# One term, two terms or eight?

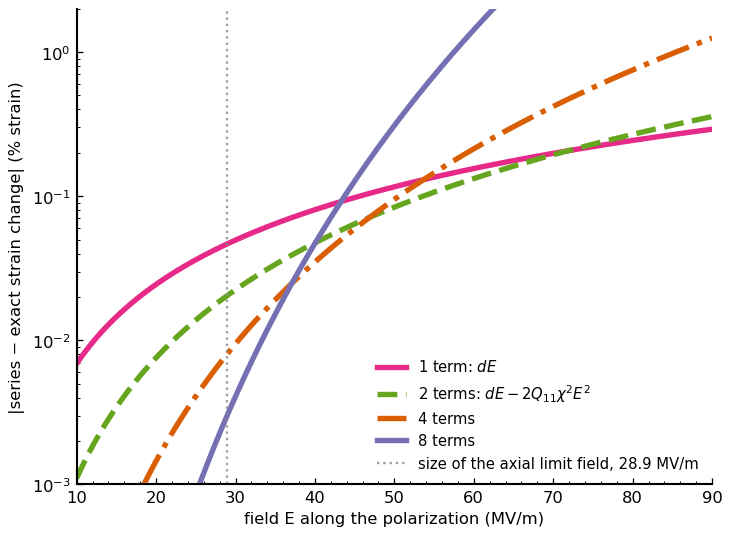

A ferroelectric crystal has a built-in polarization: its positive and negative charges sit slightly apart, even with no field applied. Add an electric field in the same direction and the crystal stretches. How much?

For a simple model crystal, uniformly polarized and free of stress, the exact answer can be computed. The figure tests shortcuts against it: sums in which each new term carries one more power of the field. Lower on the plot means a smaller error, and each labelled step up the side is a factor of ten.

Start with three of them. At the left, the blue eight-term sum is far ahead. Follow it to the right until it meets the dashed green curve, near 40 MV/m. From there, two terms beat eight. Keep going along green until it meets pink. Beyond that crossing, the best of the three is the plainest rule of all: stretch proportional to field.

The steepness shows why. Between 30 and 60 MV/m, the pink error grows about threefold. The blue error grows several hundredfold, because doubling the field multiplies an eighth-power term by $2^8 = 256$. High powers are tiny corrections in a weak field and wreck the sum in a strong one.

The dotted line marks where the trouble begins, and its cause lies off the plot. Turn the field around, so that it opposes the polarization. At 28.9 MV/m the original state can no longer exist, even if the polarization is held to its axis. Nothing dramatic happens at the same strength in the helpful direction, but a sum of powers built around zero field has the same reach both ways. Left of the line, enough terms will bring you as close to the exact answer as you like. Right of it, adding terms without end makes the sum run away. A few terms can still help for a while, which is why blue keeps its lead a little past the line.

Winning at high field isn't the same as being accurate. Where pink and green cross, near 72 MV/m, the one-term rule predicts a stretch of $0.012 \times 72 \approx 0.86\,\%$. Subtract the height of the crossing and you have the exact value; the error is nearly a third of it. The two-term sum misses by the same amount, but on the low side. So at that one field, the average of two poor answers is exactly right.

Now bring back the orange four-term curve. Find the stretch where it lies lowest of all: it takes a slice from blue's territory and a larger one from green's. The best number of terms falls step by step as the field rises.